# Quantum oscillations of the Fowler–Nordheim current: limits and scaling

An electron that tunnels into the oxide conduction band travels ballistically to the gate, where part of its wave is reflected. The reflected wave interferes at the tunnel exit and modulates the current.

## Model and conventions

The oxide has thickness $d$ and carries a uniform field of magnitude $F$, with $V_{ox}=Fd$ and the gate positive. $q>0$ is the elementary charge. The premises are:

- Electrons leave the cathode from one level, with no in-plane momentum. This level lies $\phi$ below the oxide band edge at the cathode.
- The n+ poly gate has its band edge $\phi$ below the oxide band edge at the gate, so an arriving electron has kinetic energy $qV_{ox}$ there.
- Both bands are parabolic, with mass $m$ in the oxide and $m_g$ in the gate, and $\gamma=m/m_g$. Image forces are left out.
- $K=qV_{ox}-\phi>0$ is the kinetic energy at the gate end of the oxide.

The example is 5 nm of SiO₂ at $V_{ox}$ = 5 V. Assumed parameters are $\phi$ = 3 eV, $m$ = 0.5 electron masses, $\gamma$ = 1, and a mean free path $\lambda$ = 1.5 nm in the oxide band. The numbers below therefore belong to this model.

## Dimensional analysis

The coherent problem contains $\hbar^2/m$, $\phi$, $qF$ and $d$, built from two dimensions, energy and length. Two groups remain besides $\gamma$:

$$v=\frac{qV_{ox}}{\phi},\qquad \Lambda=\frac{d\sqrt{2m\phi}}{\hbar}.$$

The field sets natural units of length and energy:

$$\ell=\left(\frac{\hbar^2}{2mqF}\right)^{1/3},\qquad \varepsilon=qF\ell .$$

In these units the barrier and the final kinetic energy are

$$b=\frac{\phi}{\varepsilon}=\left(\frac{\Lambda}{v}\right)^{2/3},\qquad s=\frac{K}{\varepsilon}=b(v-1).$$

The round-trip phase between the tunnel exit and the gate is twice the integral of the local wave number:

$$\Phi=\frac{4\sqrt{2m}\,K^{3/2}}{3\hbar qF}=\frac43 s^{3/2}=\frac43\Lambda\frac{(v-1)^{3/2}}{v}.$$

The tunnel exponent is $X=\frac43 b^{3/2}$, so $\Phi=X(v-1)^{3/2}$. Phase and exponent are equal at $v=2$.

For the example, $\Lambda$ = 31.4, $b$ = 7.08, $s$ = 4.72, $X$ = 25.1 and $\Phi$ = 13.7.

## Airy solution

With $z=(\phi/qF-x)/\ell$ the Schrödinger equation becomes $\psi_{zz}=z\psi$. The cathode is at $z=b$ and the gate at $z=-s$. Continuity of $\psi$ and $\psi_x/\text{mass}$ with an outgoing gate wave requires

$$\frac{\psi_z}{\psi}\Big|_{-s}=-i\kappa,\qquad \kappa^2=\gamma(s+b).$$

Write $\psi=\alpha\,\mathrm{Bi}+\beta\,\mathrm{Ai}$ and normalise $\psi(-s)=1$. The Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\mathrm{Bi}=1/\pi$ gives $\alpha=-\pi[\mathrm{Ai}'(-s)+i\kappa\,\mathrm{Ai}(-s)]$. The flux is proportional to $\kappa$.

The reference $J_{FN}$ is the current at the same $F$ for a wave that is never reflected, $\psi=\mathrm{Bi}+i\,\mathrm{Ai}$, with flux $1/\pi$ in the same units. For $b\gg1$ the $\mathrm{Bi}$ part alone fixes the amplitude at the cathode, so the cathode factors cancel in the ratio:

$$G=\frac{J}{J_{FN}}=\frac{\kappa}{\pi\left[\kappa^2\mathrm{Ai}^2(-s)+\mathrm{Ai}'^2(-s)\right]}.$$

**Leading correction in $b$.** The dropped term changes $\psi$ at the cathode by the fraction $(\beta/\alpha)\,\mathrm{Ai}(b)/\mathrm{Bi}(b)$, and $\mathrm{Ai}(b)/\mathrm{Bi}(b)\to\frac12e^{-X}$ at large $b$. In the example $\frac12e^{-X}$ = 6.3 × 10⁻¹². The crossover to a barrier that no longer filters the wave is at $b\sim1$.

## Small and large $s$

**Small $s$.** At fixed $\kappa$, with $D_0=\kappa^2\mathrm{Ai}^2(0)+\mathrm{Ai}'^2(0)$,

$$G\simeq\frac{\kappa}{\pi D_0}\left(1-\frac{\kappa^2 s}{\sqrt3\,\pi D_0}\right).$$

Thus $G$ first falls. For the example oxide at onset, $v=1$, it starts at 0.760.

**Extrema.** At fixed $\kappa$ the derivative of the bracket in $G$ with respect to $s$ is $-2\,\mathrm{Ai}(-s)\,\mathrm{Ai}'(-s)(\kappa^2-s)$. For $\kappa^2>s$ the maxima of $G$ are the zeros $s_n$ of $\mathrm{Ai}(-s)$, and the minima are the zeros of $\mathrm{Ai}'(-s)$. The first minimum is at $s$ = 1.02 and the first maximum at $s_1$ = 2.34. This interval is the crossover into the oscillating regime.

**Large $s$.** The Airy asymptotics give $\mathrm{Ai}(-s)\simeq\pi^{-1/2}s^{-1/4}\sin(\Phi/2+\pi/4)$. Let $\eta=\kappa/\sqrt s$ be the ratio of gate velocity to oxide velocity, and $\rho=(1-\eta)/(1+\eta)$ the reflection amplitude. Then

$$G\simeq\frac{1-\rho^2}{1+\rho^2-2\rho\sin\Phi}=1+2\rho\sin\Phi-2\rho^2\cos2\Phi+\dots$$

At fixed $\rho$ the average over $\Phi$ is 1, so interference redistributes current between phases. For small $|\rho|$ the first harmonic remains:

$$J=J_{FN}\left[1+a\cos(\Phi+\delta)\right],\qquad a=2|\rho|,$$

with $\delta=\pi/2$ for $\rho<0$ and $\delta=-\pi/2$ for $\rho>0$.

**Leading phase correction.** Write $\mathrm{Ai}(-s)\propto(\theta')^{-1/2}\sin\theta$, where the prime is $d/ds$. The Airy equation requires $\theta'^2=s+A''/A$ with $A=(\theta')^{-1/2}$. Inserting $A\simeq s^{-1/4}$ gives $A''/A\simeq5/(16s^2)$, and integration gives

$$\theta\simeq\frac{\Phi}{2}+\frac{\pi}{4}-\frac{5}{48\,s^{3/2}}.$$

The condition $\theta=n\pi$ then places the maxima for $\rho<0$ at

$$\Phi_n\simeq2\pi n-\frac{\pi}{2}+\frac{5}{18\,\Phi_n}.$$

Successive maxima differ by $2\pi$ in $\Phi$, up to the change of the last term.

## Reflection: regimes of $v$ and $\gamma$

From $\kappa^2=\gamma(s+b)$ follows

$$\eta^2=\frac{\gamma v}{v-1}.$$

- **Near onset**, $v\to1$ with $s\gg1$: $|\rho|\simeq1-2\sqrt{(v-1)/(\gamma v)}$. Higher harmonics matter. For $\kappa^2\gg s$ and $\kappa\gg1$ the maxima of $G$ are Lorentzian in $s$, with half-width $1/\kappa$ at half height.
- **High bias, $\gamma=1$**: $|\rho|\simeq\frac{1}{4v}+\frac{1}{8v^2}$, so $a\simeq1/(2v)$ without scattering.
- **High bias, $\gamma\neq1$**: $\rho\to(1-\sqrt\gamma)/(1+\sqrt\gamma)$, a residual set by the masses.
- **Crossover for $\gamma<1$**: $\rho$ vanishes at $v=1/(1-\gamma)$ and changes sign there, so $\delta$ jumps from $\pi/2$ to $-\pi/2$. For $\gamma\ge1$ there is no such point, since $\eta>1$.

## Where the maxima lie in voltage

Differentiating $\Phi$ at fixed $d$ gives the local spacing when many fringes are present:

$$\Delta V\simeq\frac{2\pi\phi}{q\,|d\Phi/dv|}=\frac{3\pi v^2}{(v+2)\sqrt{v-1}}\,\frac{\hbar}{qd}\sqrt{\frac{\phi}{2m}}.$$

At fixed $v$ it scales as $d^{-1}m^{-1/2}\phi^{1/2}$. It grows as $(v-1)^{-1/2}$ toward onset and as $v^{1/2}$ at high bias. Setting its derivative to zero gives $v^2+4v-8=0$, hence a minimum at $v=2\sqrt3-2$. In the example this is at 4.39 V, with a local spacing of 0.819 V.

For a single maximum define $\sigma_n=s_n\Lambda^{-2/3}$. The definition of $s$ becomes $v_n-1=\sigma_nv_n^{2/3}$, with two limits:

- **Low orders**, $\sigma_n\ll1$: $v_n\simeq1+\sigma_n+\frac23\sigma_n^2$. The distance from onset shrinks as $d^{-2/3}$.
- **High orders**, $\sigma_n\gg1$: $v_n\simeq\sigma_n^3+3$, or
$$qV_n\simeq s_n^3\frac{\hbar^2}{2md^2}+3\phi .$$
The premise $b\gg1$ limits this branch to $\Lambda^{2/3}\ll s_n\ll\Lambda$.

The crossover $\sigma_n=1$ corresponds to $n\simeq2\Lambda/(3\pi)+\frac14$, which is 6.9 in the example.

During a voltage sweep $\kappa$ also changes. For $\gamma=1$, expanding $\ln G$ about a zero of $\mathrm{Ai}$ moves the coherent maximum by $\delta v\simeq3v/[4b^3(v+2)^2]$. For $n=2$ this is 0.68 mV.

## Scattering: regimes of $L/\lambda$

The ballistic path is $L=K/(qF)=d(v-1)/v$. Let the coherent intensity decay as $e^{-x/\lambda}$ along the path, and let scattered electrons go to the gate. Over the round trip $2L$ the amplitude then falls by $e^{-L/\lambda}$:

$$a=2|\rho|\,e^{-L/\lambda}.$$

For $L\ll\lambda$ the factor is $1-L/\lambda$; for $L\gg\lambda$ the oscillation is exponentially suppressed. As $L<d$, an oxide with $d\le\lambda$ never reaches $L=\lambda$. A thicker one reaches it at $v=d/(d-\lambda)$, here at 4.29 V.

The decay of $a$ moves a maximum in phase by $\arctan(d\ln a/d\Phi)$. If this logarithmic slope is constant, the spacing remains $2\pi$.

At the $n$-th zero, $L_n=s_n\ell$. Setting $L_n=\lambda$ fixes $F$, and $d=\phi/(qF)+\lambda$ gives the crossover thickness

$$d_n=\lambda+\frac{2m\phi\lambda^3}{\hbar^2s_n^3}.$$

Here $d_1$ = 11.9 nm and $d_2$ = 3.45 nm. The example oxide lies between them: its first maximum has $L<\lambda$, its second has $L>\lambda$.

## Numbers for the example oxide

Positions are the zeros of $\mathrm{Ai}(-s)$. The amplitude $a$ includes scattering.

| $n$ | $s_n$ | $V_{ox}$ (V) | $F$ (V/nm) | $L$ (nm) | $\lvert\rho\rvert$ | $a$ |
|---|---|---|---|---|---|---|
| 1 | 2.34 | 3.83 | 0.766 | 1.08 | 0.365 | 0.354 |
| 2 | 4.09 | 4.65 | 0.930 | 1.78 | 0.253 | 0.155 |
| 3 | 5.52 | 5.49 | 1.10 | 2.27 | 0.195 | 0.0860 |
| 4 | 6.79 | 6.39 | 1.28 | 2.65 | 0.157 | 0.0537 |

The amplitude falls with $n$ because $|\rho|$ decreases and $L$ increases.

At $V_{ox}$ = 5 V the Airy formula gives a coherent ratio $J/J_{FN}$ of 0.660, and the large-$s$ formula gives 0.654. With scattering, the first harmonic has $a$ = 0.119 and gives $J/J_{FN}$ = 0.894.

$J/J_{FN}$ is plotted against $V_{ox}$ for $d$ = 5 nm, $\phi$ = 3 eV, $m$ = 0.5 electron masses, $\gamma$ = 1 and $\lambda$ = 1.5 nm. The two coherent curves nearly coincide from the first maximum on, but separate toward onset, where the large-$s$ formula falls toward zero and the Airy result does not. From the first maximum on, the first harmonic with scattering swings much less than the coherent curves and fades with voltage; nearer onset $|\rho|$ is too large for the first harmonic alone.

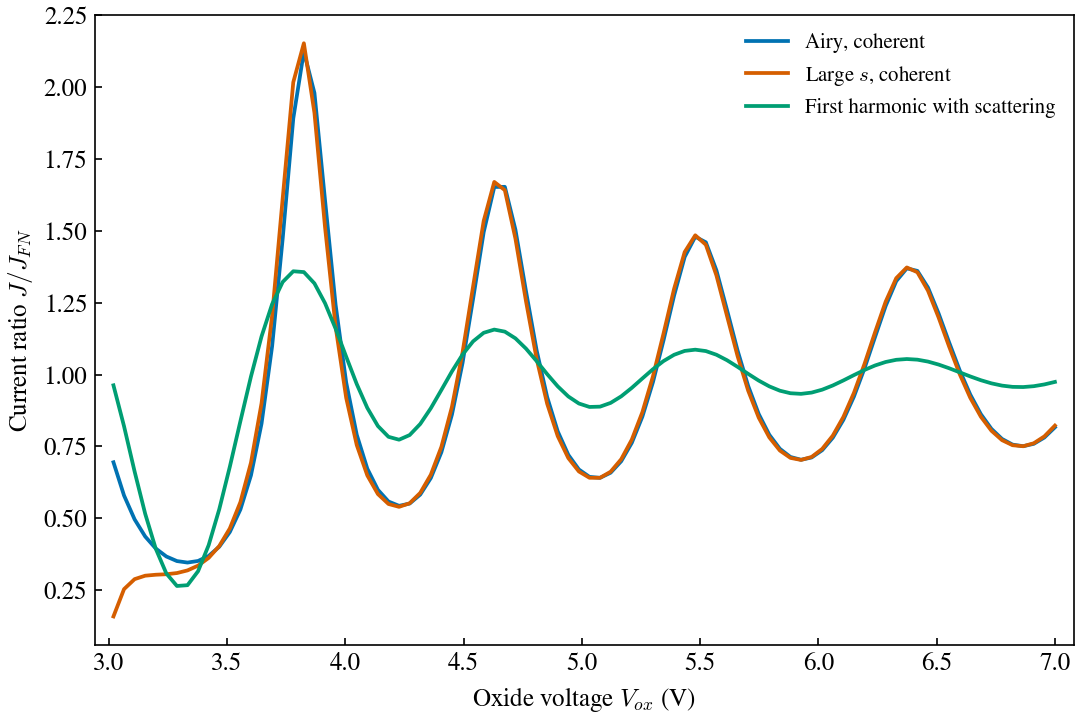

## Crossovers at a glance

| Change of regime | Condition | Example oxide |
|---|---|---|
| Onset of the ballistic path | $v=1$ | 3.00 V |
| Ballistic to damped | $v=d/(d-\lambda)$ | 4.29 V |
| Closest fringes | $v=2\sqrt3-2$ | 4.39 V |
| Phase equals tunnel exponent | $v=2$ | 6.00 V |
| Low to high orders | $s_n=\Lambda^{2/3}$ | $n\simeq$ 6.9 |